\section{Response of a buried hydroxyl layer to changed joining conditions}

\subsection{Question}

Two dry fused silica plates, each $1$ mm thick, are joined with adsorbed water and held at $1050\,^{\circ}$C for $7200$ s. The water is taken to react completely at the joint, leaving a thin sheet with $M=20\ \mathrm{nm^{-2}}$ hydroxyl groups per joint area. How do the depth reached by the hydroxyl and its concentration at the joint respond if, one at a time,
\begin{enumerate}
\item the hold time is doubled;
\item the hydroxyl content of the joint is doubled;
\item the hold temperature is lowered to $950\,^{\circ}$C;
\item one plate is sealed at the joint by a barrier film that neither takes up nor passes hydroxyl?
\end{enumerate}
All conditions not named in a change stay fixed.

\subsection{Spreading law}

Let $S(x,t)$ be the number of hydroxyl groups per volume, with $x$ measured from the joint and $t$ from the start of the isothermal hold. The model has an effective diffusivity $D_{\mathrm{eff}}=bS$, where $b$ depends on temperature alone. Hydroxyl is conserved, so
\begin{equation}
\frac{\partial S}{\partial t}=\frac{\partial}{\partial x}\left(bS\,\frac{\partial S}{\partial x}\right),
\qquad \int_{-\infty}^{\infty}S\,dx=M .
\label{eq:diffusion}
\end{equation}
The initial sheet has zero thickness, and the outer plate faces lie beyond the hydroxyl layer.

Put $\tau=bt$, $\xi=x\tau^{-1/3}$ and $S=\tau^{-1/3}f(\xi)$. This form conserves the content, and both sides of the diffusion equation acquire the same power of $\tau$:
\begin{equation}
-\frac{1}{3}\frac{d}{d\xi}(\xi f)=\frac{d}{d\xi}\left(f\,\frac{df}{d\xi}\right).
\end{equation}
One integration gives $f\,df/d\xi+\xi f/3=0$; the constant is zero because the symmetric profile has no flux at $\xi=0$. Where $f>0$, it follows that $df/d\xi=-\xi/3$, hence $f=A-\xi^2/6$. The solution is
\begin{equation}
S=(bt)^{-1/3}\left[A-\frac{x^2}{6(bt)^{2/3}}\right]\quad (|x|<x_f),
\qquad S=0\quad (|x|\ge x_f).
\label{eq:profile}
\end{equation}
At the edge $S$ vanishes while its inner slope is finite. The flux $-bS\,\partial S/\partial x$ therefore vanishes there too, and the parabola joins the dry silica without loss of hydroxyl.

The edge lies at $\xi_f=\sqrt{6A}$. The content is
\begin{equation}
M=\int_{-\xi_f}^{\xi_f}\frac{\xi_f^2-\xi^2}{6}\,d\xi=\frac{2\xi_f^3}{9},
\end{equation}
which fixes $A=(9M/2)^{2/3}/6$ and gives
\begin{equation}
x_f=\left(\frac{9Mbt}{2}\right)^{1/3},\qquad
S(0,t)=\frac{3M}{4x_f}=\left(\frac{3M^2}{32\,bt}\right)^{1/3}.
\label{eq:result}
\end{equation}
Here $M$ counts the hydroxyl in both plates together, and $x_f$ is the depth in each plate.

\subsection{Prediction by reasoning}

The flux equals $S$ times the velocity $-b\,\partial S/\partial x$. Evaluated at the edge of the parabola, this velocity is
\begin{equation}
\frac{dx_f}{dt}=\frac{2bS(0,t)}{x_f}=\frac{3bM}{2x_f^2}.
\label{eq:speed}
\end{equation}
One factor $1/x_f$ comes from the gradient, the other from dilution, which lowers the diffusivity. The signs and sizes of the four responses follow.

\textit{Longer hold.} The edge velocity is positive, so the layer deepens. The same content then fills a wider parabola, and the joint concentration falls. Since $x_f^3$ grows in proportion to time, doubling the time multiplies the depth by $2^{1/3}$ and the joint concentration by $2^{-1/3}$.

\textit{More hydroxyl.} A larger content raises the diffusivity as well as the amount to be spread. At equal depth the edge moves twice as fast, so the depth at the end of the hold is again multiplied by $2^{1/3}$. The joint concentration now rises, by $2/2^{1/3}=2^{2/3}$. This is less than a doubling because part of the added hydroxyl goes into the greater width.

\textit{Cooler hold.} With a positive activation energy, cooling lowers $b$. Only the product $bt$ enters the profile, so the cooler hold acts as a shorter one: the layer is shallower and the joint concentration higher. The depth changes by the cube root of the factor in $b$.

\textit{One plate sealed.} The barrier imposes zero flux at $x=0$, a condition that the symmetric profile already meets. The open plate must hold the whole content $M$, so its profile is one half of a symmetric profile with total content $2M$. Depth and joint concentration in the open plate therefore rise by $2^{1/3}$ and $2^{2/3}$, as in the second change. The total thickness of silica containing hydroxyl nevertheless shrinks, from $2x_f$ to $2^{1/3}x_f$, because the other plate stays dry.

\subsection{Prediction by calculation}

For the model plates, take an assumed coefficient $b=0.3\ \mathrm{nm^3\,\mu m^2\,s^{-1}}$ at $1050\,^{\circ}$C and an assumed activation energy $E_b=0.8$ eV. The numerical depths and concentrations below are results of this model. Equation~(\ref{eq:result}) gives the reference values
\begin{equation}
x_f=5.79\ \mathrm{\mu m},\qquad
S(0,t)=0.00259\ \mathrm{nm^{-3}} .
\end{equation}

Let primes mark the changed conditions. For two open plates,
\begin{equation}
\frac{x_f'}{x_f}=\left(\frac{M'b't'}{Mbt}\right)^{1/3},\qquad
\frac{S'(0,t')}{S(0,t)}=\left(\frac{M'^2\,bt}{M^2\,b't'}\right)^{1/3}.
\label{eq:ratios}
\end{equation}
Doubling $t$ multiplies the depth by $1.26$ and the joint concentration by $0.794$. Doubling $M$ multiplies them by $1.26$ and $1.59$. The two changes give the same depth, but the joint concentrations differ by a factor of 2.

For the cooler hold, with absolute temperatures $T$ and $T'$, which are the Celsius values plus $273.15$ K,
\begin{equation}
\frac{b'}{b}=\exp\left[-\frac{E_b}{k_B}\left(\frac{1}{T'}-\frac{1}{T}\right)\right]=0.563.
\end{equation}
The depth is multiplied by the cube root of this number, $0.826$, and the joint concentration by its inverse, $1.21$. Restoring the reference profile at the lower temperature requires the original value of $bt$, hence a hold of $t'=tb/b'=1.28 \times 10^{4}$ s.

With one plate sealed, the content condition is
\begin{equation}
M=\int_0^{x_s}S\,dx,\qquad x_s=(9Mbt)^{1/3},\qquad S_s(0,t)=\frac{3M}{2x_s}.
\end{equation}
The depth in the open plate is multiplied by $x_s/x_f=1.26$, while the total hydroxyl-bearing thickness is multiplied by $x_s/(2x_f)=0.630$.

The results are collected below. The last column is the total thickness of the hydroxyl-bearing layer, counted over both plates.

\begin{center}
\begin{tabular}{lccc}
\hline
Condition & Depth ($\mathrm{\mu m}$) & $S(0)$ ($\mathrm{nm^{-3}}$) & Total ($\mathrm{\mu m}$)\\
\hline
Reference & $5.79$ & $0.00259$ & $11.6$\\
Time doubled & $7.30$ & $0.00206$ & $14.6$\\
Content doubled & $7.30$ & $0.00411$ & $14.6$\\
Hold at $950\,^{\circ}$C & $4.78$ & $0.00313$ & $9.57$\\
One plate sealed & $7.30$ & $0.00411$ & $7.30$\\
\hline
\end{tabular}
\end{center}

Every calculated depth is smaller than the plate thickness, so the outer faces do not enter any of the five cases. The calculation confirms the predicted signs. It also shows that depth alone cannot distinguish a doubled time from a doubled content: the joint concentration falls in the first case and rises in the second.

The hydroxyl concentration $S$ at the end of the hold is plotted against the distance $x$ from the joint in one open plate; the reference has $M=20\ \mathrm{nm^{-2}}$ and a hold of $7200$ s at $1050\,^{\circ}$C, and each change leaves the other conditions fixed. The profiles for doubled time and doubled content end at the same depth but start from different concentrations at the joint, and sealing one plate gives the same curve in the open plate as doubling the content. The cooler hold gives a profile that is higher at the joint and shallower than the reference.

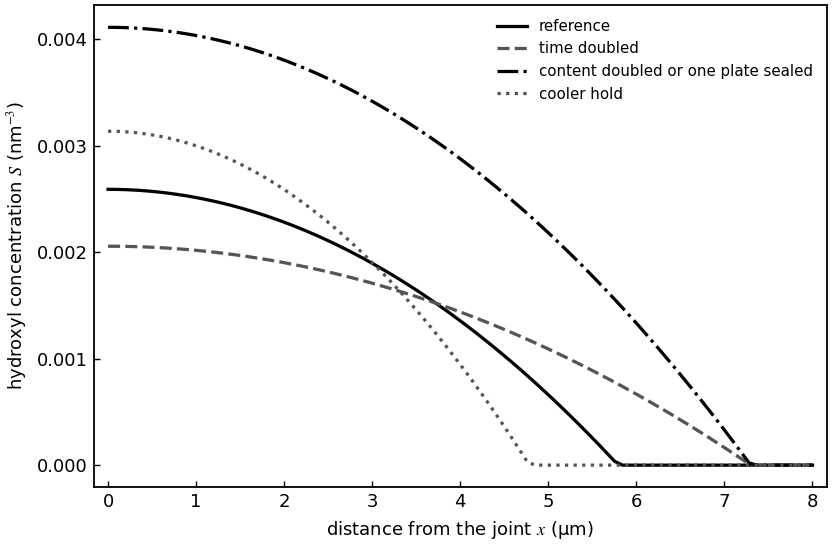

